# Induction time of autocatalytic hydride oxidation

## Model and result

Consider a model of a rough Si(100) surface that leaves a wet etch terminated with hydrogen and meets an oxidizing rinse at time $t=0$. The surface consists of $N$ sites. Each site is either a hydride or oxidized, and an oxidized site stays oxidized. The coverage $\theta$ is the oxidized fraction of the sites, and a clean surface means $\theta(0)=0$.

A hydride is converted through two channels:

- **Direct attack** has the rate $k_0$ and needs no existing oxide. Attack at steps and other defects is represented by this one rate, shared by all sites, so roughness enters the model as a high $k_0$.
- **Promoted attack** has the rate $k_1\theta$, proportional to the oxide already present.

Both constants are positive and have the unit of inverse time. They include the effects of oxidant concentration and temperature, which are held fixed. With the abbreviations

$$K=k_0+k_1,\qquad r=\frac{k_1}{k_0},$$

the time at which half of the sites are oxidized is

$$t_{1/2}=\frac{\ln(2+k_1/k_0)}{k_0+k_1}=\frac{\ln(2+r)}{K}. \tag{1}$$

The first route to Eq. (1) integrates a rate equation for the coverage. The second uses no rate equation: it adds up the probabilities of all the histories that leave one site unoxidized.

## Route 1: integrating the coverage balance

### Step 1. Write the balance

In a short interval $dt$, each of the $N(1-\theta)$ remaining hydrides is converted with probability $(k_0+k_1\theta)\,dt$. Treating the coverage as a smooth variable and dividing the number converted by $N\,dt$ gives

$$\frac{d\theta}{dt}=(k_0+k_1\theta)(1-\theta),\qquad \theta(0)=0. \tag{2}$$

The first factor is the attack rate per hydride, which grows as oxide accumulates. The second is the supply of hydrides, which shrinks.

### Step 2. Separate the variables

The right side of Eq. (2) is positive for $0\le\theta<1$. The coverage therefore rises monotonically, and each value in this range is reached at a single time,

$$t(\theta)=\int_0^{\theta}\frac{dx}{(k_0+k_1x)(1-x)}. \tag{3}$$

### Step 3. Split the integrand

Since $k_1(1-x)+(k_0+k_1x)=K$, the integrand has the partial fractions

$$\frac{1}{(k_0+k_1x)(1-x)}=\frac{1}{K}\left[\frac{k_1}{k_0+k_1x}+\frac{1}{1-x}\right].$$

The first term in the bracket integrates to $\ln[(k_0+k_1\theta)/k_0]$ and the second to $-\ln(1-\theta)$. Their sum gives the time needed to reach any coverage:

$$t(\theta)=\frac{1}{K}\ln\frac{1+r\theta}{1-\theta}. \tag{4}$$

### Step 4. Set the coverage to one half

At $\theta=1/2$ the attack rate per hydride has grown by the factor $1+r/2$, and the supply of hydrides has fallen by a factor of two. The argument of the logarithm is the product of these factors:

$$t_{1/2}=\frac{1}{K}\ln\left[2\left(1+\frac r2\right)\right]=\frac{\ln(2+r)}{K}.$$

This is Eq. (1). To obtain the whole curve, exponentiate Eq. (4), which gives $(1-\theta)e^{Kt}=1+r\theta$, and solve for the coverage:

$$\theta(t)=\frac{e^{Kt}-1}{e^{Kt}+r}. \tag{5}$$

## Route 2: summing over the histories of one site

### Step 1. State the rules for single sites

Give every site two Poisson clocks, all independent of one another. A Poisson clock of rate $k$ rings with probability $k\,dt$ in an interval $dt$, and it stays silent for a duration $\tau$ with probability $e^{-k\tau}$.

- The **direct clock** has the rate $k_0$. When it rings, the site becomes oxidized.
- The **contact clock** has the rate $k_1$. When it rings, the site picks a partner at random from all $N$ sites, itself included. The site becomes oxidized if that partner is oxidized at that moment. The partner is unaffected.

A contact finds an oxidized partner with a probability equal to the oxidized fraction, so these rules describe the two channels of the model. Let the clocks keep running on oxidized sites, where they have no effect. The record of rings and partners is then independent of the state of the surface, and it can be read in either direction of time.

### Step 2. Trace the possible causes backward

Select one site and an observation time $t$. We want the probability $S(t)$ that this site is still a hydride. Let $s$ be time counted backward, from $s=0$ at the observation to $s=t$ at the start of the rinse.

Begin a list that contains the selected site. Moving backward, whenever the contact clock of a listed site rings, add its partner to the list. The partner stays listed from that value of $s$ to $s=t$, because its oxidation at any moment before the contact would have been passed on.

The selected site is a hydride at the observation if and only if no direct clock rang on a site while that site was listed. To prove this, suppose first that such a ring occurred. It oxidized a listed site, and the chain of contacts carried the oxidation forward in time to the selected site. Conversely, suppose that the selected site is oxidized, and follow the cause backward from partner to partner. The surface started clean, so the chain must end at a direct ring on a listed site.

### Step 3. Find the probability of a history

Suppose that every contact adds a site not yet on the list; Step 5 justifies this for $N\to\infty$. While $m$ sites are listed, contacts occur at the total rate $mk_1$. The probability that no clock of either kind rings on them during an interval $\Delta s$ is $e^{-mK\Delta s}$.

Consider a history with no direct ring and with $n-1$ contacts, at the backward times $s_1<s_2<\dots<s_{n-1}$. The list ends with $n$ sites. The successive contacts contribute the rate factors

$$k_1\cdot 2k_1\cdots(n-1)k_1=(n-1)!\,k_1^{\,n-1}.$$

The silent intervals together contribute $e^{-KL}$, where $L$ is the time spent on the list, summed over its sites:

$$L=t+\sum_{j=1}^{n-1}(t-s_j).$$

The probability $P_n$ of ending with $n$ listed sites and no direct ring is the integral of $(n-1)!\,k_1^{\,n-1}e^{-KL}$ over the ordered contact times. The integrand is symmetric in these times. The ordered integral therefore equals $1/(n-1)!$ times the integral in which each $s_j$ runs independently from 0 to $t$. The factorials cancel and the integral factorizes. With $\tau=t-s_j$ in each factor,

$$P_n=e^{-Kt}\left[k_1\int_0^t e^{-K\tau}\,d\tau\right]^{n-1}=e^{-Kt}q^{\,n-1},\qquad q=\frac{k_1}{K}\left(1-e^{-Kt}\right). \tag{6}$$

### Step 4. Add the histories

Histories with different $n$ are mutually exclusive, and together they cover every way of remaining a hydride. Since $0\le q<1$, their probabilities form a convergent geometric series:

$$S(t)=\sum_{n=1}^{\infty}P_n=\frac{e^{-Kt}}{1-q}=\frac{K}{k_0e^{Kt}+k_1}. \tag{7}$$

The median lifetime of a hydride is the time at which $S=1/2$. This requires $k_0e^{Kt}+k_1=2(k_0+k_1)$, or

$$e^{Kt}=\frac{2k_0+k_1}{k_0}=2+r.$$

The median lifetime is thus $\ln(2+r)/K$.

### Step 5. Pass from one site to the surface

It remains to justify the neglect of repeated picks and to identify $1-S$ with the coverage. Setting $k_0=0$ in Eq. (6) gives the distribution of the list length without regard to direct rings. It is $p(1-p)^{n-1}$ with $p=e^{-k_1t}$, and its mean is $1/p$. The mean number of pairs of entries is

$$\sum_{n=1}^{\infty}\frac{n(n-1)}{2}\,p(1-p)^{n-1}=\frac{1-p}{p^2}.$$

Any one pair names the same site with probability $1/N$. The probability of at least one repeat is at most the sum over pairs. Histories without a repeat were counted correctly, so the survival probability $S_N$ on a surface of $N$ sites obeys

$$|S_N(t)-S(t)|\le\frac{e^{k_1t}\left(e^{k_1t}-1\right)}{N}. \tag{8}$$

This bound vanishes as $N\to\infty$ at fixed $t$.

By the same counting, the lists of two different selected sites overlap with probability at most $e^{2k_1t}/N$. Their states become independent as $N\to\infty$, so the variance of the oxidized fraction tends to zero. By Chebyshev's inequality the fraction converges in probability to its mean, $\theta=1-S$. The median lifetime of one hydride is then the half-oxidation time of the surface, which proves Eq. (1) a second time. Subtracting Eq. (7) from 1 also reproduces Eq. (5).

## The result on a rough surface

An induction period is a slow start followed by faster oxidation. To see when the model has one, write the right side of Eq. (2) as $v(\theta)$ and differentiate:

$$\frac{dv}{d\theta}=k_1-k_0-2k_1\theta.$$

For $k_1>k_0$ the rate rises to a maximum $v_*$ at the coverage $\theta_*$, and Eq. (4) gives the time $t_*$ of that maximum:

$$\theta_*=\frac{r-1}{2r},\qquad v_*=\frac{K^2}{4k_1},\qquad t_*=\frac{\ln r}{K}.$$

Define the lag as the time at which the tangent to $\theta(t)$ at this steepest point crosses $\theta=0$:

$$t_{\mathrm{lag}}=t_*-\frac{\theta_*}{v_*}=\frac{1}{K}\left[\ln r-\frac{2(r-1)}{r+1}\right]. \tag{9}$$

As $r\to\infty$, the ratio $t_{\mathrm{lag}}/t_{1/2}$ tends to 1, and the half-oxidation time measures the induction period. At $r=1$ the lag is zero. For $k_0\ge k_1$ the rate falls from the first moment, so there is no induction period, although Eq. (1) still gives the half-oxidation time. As $k_1\to0$ that time tends to $\ln 2/k_0$, the half-life under direct attack alone.

Take three model surfaces with a common assumed $k_1$ of 0.01 s⁻¹ and the assumed values of $k_0$ in the table. Surface A is a reference with a low defect attack rate, and B and C represent rough surfaces. The results belong to these models and are not measured properties of silicon. Suppose also that a process permits an oxidized fraction $\theta_{\max}$ of 0.1, so that Eq. (4) sets the longest permitted exposure.

| Quantity | A (reference) | B (rough) | C (rougher) |
|---|---|---|---|
| Assumed $k_0$ (s⁻¹) | 0.0001 | 0.005 | 0.02 |
| $r$ | 100 | 2 | 0.500 |
| $t_{1/2}$ (s) | 458 | 92.4 | 30.5 |
| $\ln 2/k_0$ (s) | 6930 | 139 | 34.7 |
| $t_{\mathrm{lag}}$ (s) | 262 | 1.77 | none |
| $t(\theta_{\max})$ (s) | 248 | 19.2 | 5.14 |

From A to B, $k_0$ rises by a factor of 50, while $t_{1/2}$ shortens by the smaller factor 4.95. The lag drops from 57% to 1.9% of $t_{1/2}$, and the permitted exposure shortens by a factor of 12.9. The high defect attack rate therefore cuts the permitted exposure more strongly than it cuts the half-oxidation time.

The direct rate $k_0$ is varied in the plot, which shows $t_{1/2}$ and the permitted exposure for $k_1$ = 0.01 s⁻¹ and $\theta_{\max}$ = 0.1, with surfaces A, B and C marked from left to right. For $k_0\ll k_1$, promoted attack keeps $t_{1/2}$ far below $\ln 2/k_0$ and makes it depend only logarithmically on $k_0$; beyond $k_0=k_1$, where there is no induction period, $t_{1/2}$ approaches this half-life under direct attack alone. The permitted exposure bends toward a $1/k_0$ decline at smaller $k_0$, so it becomes a smaller fraction of $t_{1/2}$ as $k_0$ rises.

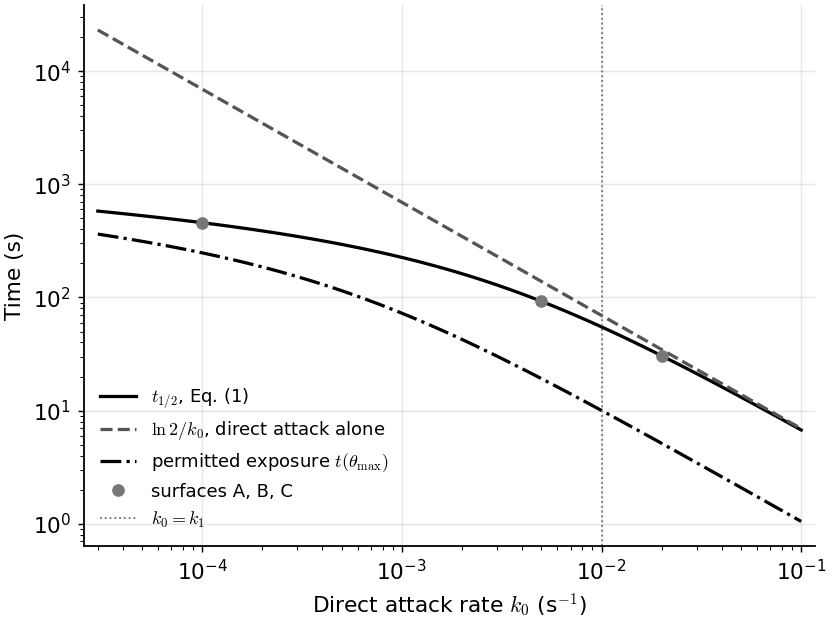

## What each route assumes

### Premises common to both

Both routes assume a fixed set of equivalent sites with two states, irreversible conversion and a clean start. Both take $k_0$ and $k_1$ as constant, which requires that the reaction does not deplete the oxidant at the surface. Both need $k_0>0$ to start the oxidation, and Eq. (1) diverges as $k_0\to0$ at fixed $k_1$.

### Premises of Route 1

Route 1 treats the coverage as a smooth, deterministic variable that fully specifies the state of the surface. It also assumes that every remaining hydride responds to the surface-averaged coverage. This mean-field premise is what makes the promoted rate proportional to the product $\theta(1-\theta)$.

The route needs no picture of how an oxidized site promotes attack. Equation (3) assumes that the rate depends on time through $\theta$ alone. The linear form $k_0+k_1\theta$ is first needed in the partial fractions, so Eq. (3) carries over to any positive, continuous rate $v(\theta)$, with $1/v$ as the integrand.

### Premises of Route 2

Route 2 assumes independent, memoryless events at single sites. It assumes that one oxidized partner suffices for a successful contact and that partners are drawn uniformly from the whole surface. From these premises it derives the deterministic coverage that Route 1 postulates, in the limit $N\to\infty$.

It also bounds the effect of a finite surface. At $t_{1/2}$ we have $e^{k_1t}<e^{Kt}=2+r$, so the bound in Eq. (8) is below $(1+r)(2+r)/N$. For an assumed patch of 10⁶ sites, the mean coverage at that time differs from one half by less than 0.010 on surface A and less than 1.2 × 10⁻⁵ on surface B.

### Relaxing the premises with Route 2

**Local promotion.** Let partners be drawn from neighbouring sites, with the same contact rate $k_1$ per site. A repeated pick adds nothing to the list, so the list can be embedded in one that gains a new site at every contact. The summed time $L$ is then no larger than in Step 3. For a given record of contacts, the probability of no direct ring is $e^{-k_0L}$, so the survival probability is no smaller than Eq. (7). Equation (1) is a lower bound on the time at which the mean coverage reaches one half.

**Unequal sites.** Return to partners drawn from the whole surface, but give each site its own direct rate $k$, drawn independently from a distribution with mean $k_0$. A site listed for a duration $\tau$ now escapes direct attack with probability $G(\tau)=\langle e^{-k\tau}\rangle$, where the brackets average over that distribution. Replacing each factor $e^{-k_0\tau}$ in Eq. (6) by $G(\tau)$ and summing the series gives

$$S(t)=\frac{G(t)\,e^{-k_1t}}{1-k_1\int_0^tG(\tau)\,e^{-k_1\tau}\,d\tau}. \tag{10}$$

Jensen's inequality gives $G(\tau)\ge e^{-k_0\tau}$. The numerator is therefore no smaller, and the denominator no larger, than for equivalent sites, and Eq. (1) is again a lower bound.

For example, concentrate the direct attack of surface B on an assumed fraction $f$ of the sites, equal to 0.1. Give these defect sites the rate $k_0/f$ and the others no direct attack, so that

$$G(\tau)=1-f+f\,e^{-k_0\tau/f}.$$

The initial oxidation rate is still $k_0$, but solving Eq. (10) for $S=1/2$ gives 238 s, against 92.4 s from Eq. (1). For a rough surface in this model, Eq. (1) gives the half-oxidation time when all sites share the high initial attack rate, and a lower bound when that rate is concentrated on a subset of them.